# Permittivity from polarisation fluctuations at fixed $E$ and fixed $D$

## Statement

Consider a cubic, paraelectric insulating oxide. A region of fixed shape and volume $\Omega$ is in equilibrium at temperature $T$, and its nuclei move classically. Let $P$ be the $z$ component of its volume-averaged polarisation, and let $E$ and $D=\varepsilon_0E+P$ be the corresponding components of the macroscopic field and the electric displacement. SI units are used. The permittivities $\varepsilon$ (static) and $\varepsilon_\infty$ (nuclei clamped) are relative to $\varepsilon_0$. Then

$$\varepsilon-\varepsilon_\infty=\frac{\Omega\,\langle\delta P^2\rangle_E}{\varepsilon_0k_BT},\qquad
\frac1{\varepsilon_\infty}-\frac1\varepsilon=\frac{\Omega\,\langle\delta P^2\rangle_D}{\varepsilon_0k_BT}.$$

The subscript names the quantity held constant, and $\delta P=P-\langle P\rangle$. The averages are taken at $E=0$ and at $D=0$ respectively. Division of the two relations gives

$$\frac{\langle\delta P^2\rangle_E}{\langle\delta P^2\rangle_D}=\varepsilon\,\varepsilon_\infty .$$

If the polarisation follows Debye dynamics with relaxation time $\tau_D$ at fixed $E$, its correlation function decays as $e^{-|t|/\tau_D}$ at fixed $E$ and as $e^{-|t|/\tau_L}$ at fixed $D$, with

$$\tau_L=\tau_D\,\frac{\varepsilon_\infty}{\varepsilon}.$$

In a capacitor, fixed $E$ means a fixed voltage between the plates, and fixed $D$ means a fixed free charge on them.

## Conventions and common premises

The electrons follow the nuclei and the field without delay. Their response is linear, with an $\varepsilon_\infty$ that is isotropic and independent of the nuclear positions. The polarisation therefore splits into

$$P=p+\varepsilon_0(\varepsilon_\infty-1)E,\qquad D=p+\varepsilon_0\varepsilon_\infty E, \tag{1}$$

where $p$ is the polarisation that the same nuclear positions would have at $E=0$. In a periodic crystal, $p$ is followed continuously on one branch, with $p=0$ in the centrosymmetric reference structure. The transverse field components are held at zero.

At fixed $E$, equation (1) gives $\delta P=\delta p$. At fixed $D$ it gives

$$\delta E=-\frac{\delta p}{\varepsilon_0\varepsilon_\infty},\qquad \delta P=-\varepsilon_0\,\delta E=\frac{\delta p}{\varepsilon_\infty}. \tag{2}$$

The variance in the fixed-$D$ formula is that of the total $P$. If $p$ is recorded instead, its variance must first be divided by $\varepsilon_\infty^2$. The ratio of the two variances of $p$ is $\varepsilon/\varepsilon_\infty$.

With $\Delta\varepsilon=\varepsilon-\varepsilon_\infty$, the Debye law reads

$$\tau_D\,\dot p=-p+\varepsilon_0\,\Delta\varepsilon\,E. \tag{3}$$

For fields that vary as $e^{-i\omega t}$ it corresponds to $\varepsilon(\omega)=\varepsilon_\infty+\Delta\varepsilon/(1-i\omega\tau_D)$.

## Numerical example

A model oxide has the assumed values $\varepsilon=$ 100, $\varepsilon_\infty=$ 5 and $\tau_D=$ 10 ps. The region is a cube with an assumed edge of 3 nm, at $T=$ 300 K.

| Quantity | Fixed $E$ | Fixed $D$ |
|---|---|---|
| rms $\delta P$ (C/m²) | 0.0114 | 5.08 × 10⁻⁴ |
| rms $\delta p$ (C/m²) | 0.0114 | 0.00254 |
| decay time (ps) | 10 | 0.500 |

The variances of $P$ differ by the factor 500, and the decay times by the factor 20.0.

How do the polarisation fluctuations change as the static permittivity grows? The plot shows the rms $\delta P$ at fixed $E$ and at fixed $D$ against $\varepsilon$, with $\varepsilon_\infty=$ 5, a cube edge of 3 nm and $T=$ 300 K held fixed. At fixed $E$ the fluctuations keep growing, whereas at fixed $D$ they level off towards 5.21 × 10⁻⁴ C/m² and hardly distinguish one large $\varepsilon$ from another.

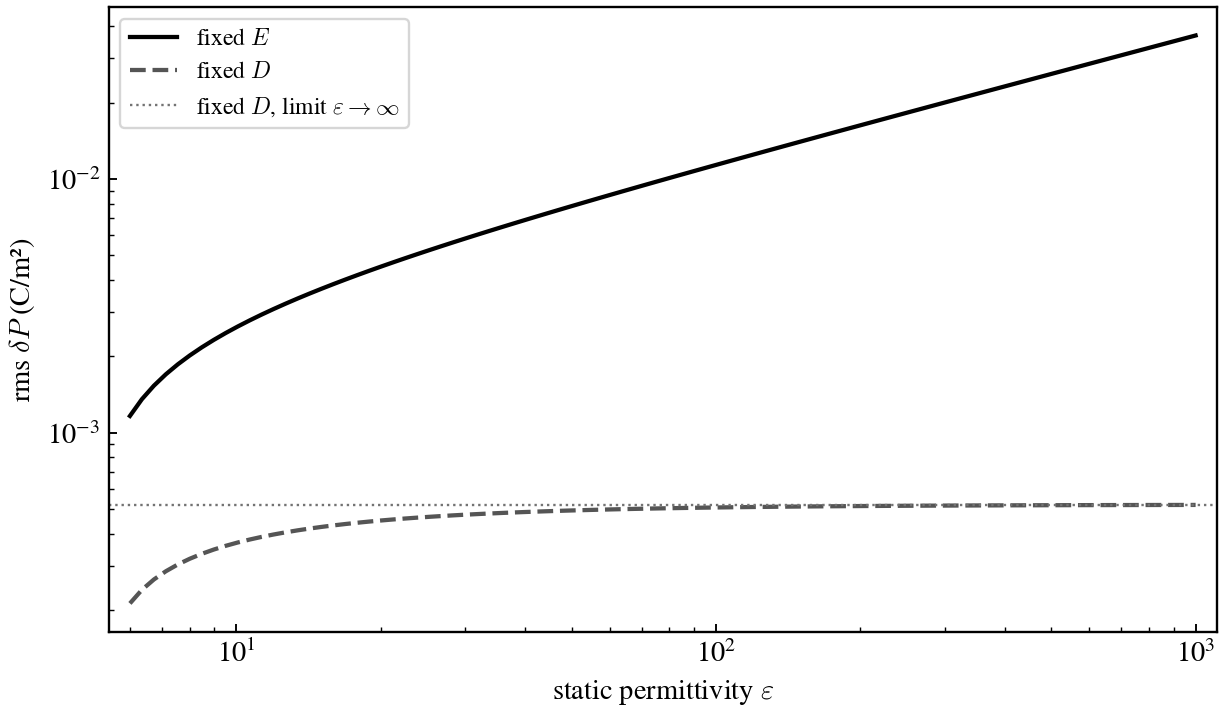

## First derivation: equilibrium averages and their response

**A general identity.** Let $\Gamma$ denote the positions and momenta of the nuclei, and let the energy $H(\Gamma,\lambda)$ depend on a parameter $\lambda$. Put $A=\partial H/\partial\lambda$. The canonical average is

$$\langle A\rangle=\frac{\int A\,e^{-H/k_BT}\,d\Gamma}{\int e^{-H/k_BT}\,d\Gamma}.$$

Differentiation of $A$, of the weight in the numerator and of the denominator gives

$$\frac{d\langle A\rangle}{d\lambda}=\left\langle\frac{\partial^2H}{\partial\lambda^2}\right\rangle-\frac{\langle A^2\rangle-\langle A\rangle^2}{k_BT}. \tag{4}$$

**Fixed $E$.** Let $H_0(\Gamma)$ be the energy without a field. The energy function at fixed $E$, with the vacuum field term included, is

$$H_E=H_0-\Omega Ep-\tfrac12\Omega\,\varepsilon_0\varepsilon_\infty E^2 .$$

Its derivative is $\partial H_E/\partial E=-\Omega D$ by equation (1), and its second derivative is $-\Omega\varepsilon_0\varepsilon_\infty$. The static permittivity is defined by $d\langle D\rangle/dE=\varepsilon_0\varepsilon$ at $E=0$. Equation (4) with $\lambda=E$ becomes

$$-\Omega\,\varepsilon_0\varepsilon=-\Omega\,\varepsilon_0\varepsilon_\infty-\frac{\Omega^2\langle\delta D^2\rangle_E}{k_BT}.$$

At fixed $E$, $\delta D=\delta P$. Division by $-\Omega\varepsilon_0$ gives the first formula.

**Fixed $D$.** The Legendre transform $H_D=H_E+\Omega ED$, with $E=(D-p)/(\varepsilon_0\varepsilon_\infty)$ inserted, is

$$H_D=H_0+\frac{\Omega\,(D-p)^2}{2\varepsilon_0\varepsilon_\infty}.$$

The derivatives are $\partial H_D/\partial D=\Omega E$ and $\partial^2H_D/\partial D^2=\Omega/(\varepsilon_0\varepsilon_\infty)$. The region is taken large enough for both ensembles to have the same linear law, so that $d\langle E\rangle/dD=1/(\varepsilon_0\varepsilon)$ at $D=0$. Equation (4) with $\lambda=D$ becomes

$$\frac{\Omega}{\varepsilon_0\varepsilon}=\frac{\Omega}{\varepsilon_0\varepsilon_\infty}-\frac{\Omega^2\langle\delta E^2\rangle_D}{k_BT}.$$

By equation (2), $\langle\delta E^2\rangle_D=\langle\delta P^2\rangle_D/\varepsilon_0^2$. Multiplication by $\varepsilon_0/\Omega$ and rearrangement give the second formula.

**Decay times.** Let the system be in equilibrium at a small value $\delta\lambda$ of the parameter, and let the parameter be set to zero at $t=0$. The initial distribution is proportional to $e^{-(H+A\,\delta\lambda)/k_BT}$ to first order, with $H$ and $A$ taken at $\lambda=0$. The later motion is governed by $H$. Expansion in $\delta\lambda$ gives, for any quantity $B(\Gamma)$ and $t>0$,

$$\overline{B(t)}-\langle B\rangle=-\frac{\delta\lambda}{k_BT}\,\langle\delta B(t)\,\delta A(0)\rangle. \tag{5}$$

The bar denotes the average over the prepared initial states, and the angular brackets denote equilibrium at $\lambda=0$.

For a field step, $A=-\Omega p$ at $E=0$. Equation (3) makes the mean polarisation relax as $\varepsilon_0\Delta\varepsilon\,\delta E\,e^{-t/\tau_D}$, where $\delta E$ is the size of the step. With $B=p=P$, equation (5) yields

$$\langle\delta P(t)\,\delta P(0)\rangle_E=\frac{\varepsilon_0k_BT}{\Omega}\,\Delta\varepsilon\,e^{-t/\tau_D}.$$

For a displacement step, insertion of $E=(D-p)/(\varepsilon_0\varepsilon_\infty)$ into equation (3) gives

$$\tau_D\,\dot p=-\frac{\varepsilon}{\varepsilon_\infty}\,p+\frac{\Delta\varepsilon}{\varepsilon_\infty}\,D,
\qquad\text{or}\qquad
\tau_L\,\dot p=-p+\frac{\Delta\varepsilon}{\varepsilon}\,D,$$

with $\tau_L=\tau_D\varepsilon_\infty/\varepsilon$. After a step of size $\delta D$ has been removed, $\overline{p(t)}=(\Delta\varepsilon/\varepsilon)\,\delta D\,e^{-t/\tau_L}$. At $D=0$ the total polarisation is $P=p/\varepsilon_\infty$, and $A=\Omega E=-\Omega P/\varepsilon_0$. Equation (5) with $B=P$ therefore yields

$$\langle\delta P(t)\,\delta P(0)\rangle_D=\frac{\varepsilon_0k_BT}{\Omega}\left(\frac1{\varepsilon_\infty}-\frac1\varepsilon\right)e^{-t/\tau_L}.$$

The classical equilibrium autocorrelation of $P$ is stationary and therefore even in $t$, which extends both results to $|t|$. The same decay time appears in the inverse permittivity,

$$\frac1{\varepsilon(\omega)}=\frac1{\varepsilon_\infty}-\frac{1/\varepsilon_\infty-1/\varepsilon}{1-i\omega\tau_L}.$$

## Second derivation: thermal noise of a capacitor

**Equivalent circuit.** Let the oxide fill the space between ideal plane plates of area $S$ and separation $d$, with $\Omega=Sd$ and no edge fields. The voltage is $V=Ed$. Define

$$q=Sp,\qquad C_\infty=\frac{\varepsilon_0\varepsilon_\infty S}{d},\qquad C_1=\frac{\varepsilon_0\Delta\varepsilon\,S}{d},\qquad R=\frac{\tau_D}{C_1}.$$

By equation (1), the free charge on the plates is $Q=SD=C_\infty V+q$. Equation (3), multiplied by $S/C_1$, becomes $R\dot q=V-q/C_1$. The oxide thus acts as the capacitance $C_\infty$ in parallel with a branch made of $R$ and $C_1$ in series.

By the classical Nyquist theorem, the resistance carries a random voltage $v(t)$ of zero mean with

$$\langle v(t)\,v(t')\rangle=2k_BTR\,\delta(t-t'),\qquad R\,\dot q=V-\frac q{C_1}+v(t). \tag{6}$$

**Solution for one decay time.** In both cases below, equation (6) takes the form $\dot q=-q/\tau+v/R$. Its stationary solution is

$$q(t)=\frac1R\int_0^\infty e^{-s/\tau}\,v(t-s)\,ds .$$

For $t\ge0$, the delta function in the noise correlation leaves one integral:

$$\langle q(t)\,q(0)\rangle=\frac{2k_BT}{R}\int_0^\infty e^{-(t+s)/\tau}e^{-s/\tau}\,ds=\frac{k_BT\,\tau}{R}\,e^{-t/\tau}. \tag{7}$$

**Plates connected.** Here $V=0$ and $\tau=RC_1=\tau_D$. Equation (7) gives $\langle q^2\rangle=k_BTC_1$. Since $P=p=q/S$,

$$\langle\delta P^2\rangle_E=\frac{k_BTC_1}{S^2}=\frac{\varepsilon_0k_BT}{\Omega}\,(\varepsilon-\varepsilon_\infty).$$

**Plates isolated and uncharged.** Here $Q=0$, so $V=-q/C_\infty$. The decay rate is

$$\frac1\tau=\frac1R\left(\frac1{C_1}+\frac1{C_\infty}\right)=\frac1{\tau_D}\left(1+\frac{\Delta\varepsilon}{\varepsilon_\infty}\right)=\frac{\varepsilon}{\varepsilon_\infty\tau_D}.$$

Hence $\tau=\tau_L$. Equation (7) gives $\langle q^2\rangle=k_BTC_1\varepsilon_\infty/\varepsilon$. By equation (2), $P=q/(S\varepsilon_\infty)$, and therefore

$$\langle\delta P^2\rangle_D=\frac{k_BTC_1}{S^2\,\varepsilon\,\varepsilon_\infty}
=\frac{\varepsilon_0k_BT}{\Omega}\,\frac{\varepsilon-\varepsilon_\infty}{\varepsilon\,\varepsilon_\infty}
=\frac{\varepsilon_0k_BT}{\Omega}\left(\frac1{\varepsilon_\infty}-\frac1\varepsilon\right).$$

This completes the second proof of the two variances and the two decay times.

## Consequence for sampling

Let $\varepsilon_\infty$ be known, and let a variance be estimated from a run of length $t_r$ much longer than the decay time $\tau$. The mean of $P$ is zero by symmetry. For Gaussian fluctuations with variance $\sigma^2$ and correlation $\sigma^2e^{-|t|/\tau}$, the covariance of $P^2$ at two times is $2\sigma^4e^{-2|t|/\tau}$. Integration over the time difference gives the relative standard error $\sqrt{2\tau/t_r}$ of the estimated variance.

To first order, the two fluctuation formulas convert this into the relative errors of $\varepsilon$

$$r_E=\left(1-\frac{\varepsilon_\infty}{\varepsilon}\right)\sqrt{\frac{2\tau_D}{t_r}},\qquad
r_D=\left(\frac{\varepsilon}{\varepsilon_\infty}-1\right)\sqrt{\frac{2\tau_L}{t_r}},\qquad
\frac{r_D}{r_E}=\sqrt{\frac{\varepsilon}{\varepsilon_\infty}} .$$

For the model oxide and an assumed run of 100 ns, $r_E$ is 1.34 % and $r_D$ is 6.01 %. The faster decay at fixed $D$ does not compensate for the greater sensitivity of $\varepsilon$ to an error in the variance.

## What each route assumes

Both routes assume classical nuclei, thermal equilibrium, a fixed cell, cubic symmetry and the instantaneous linear electronic response of equation (1).

**The first route** assumes canonical averages with the energy functions $H_E$ and $H_D$, and a region large enough for the two ensembles to share one static permittivity. Its variance formulas need neither a harmonic $H_0$ nor a particular relaxation law. The Debye law enters in the step that gives the decay times.

**The second route** assumes the Debye law from the start, together with the Nyquist theorem for a resistance independent of frequency. It also assumes ideal plates without leakage or interface layers. It needs no microscopic energy function and obtains variances and decay times in one calculation.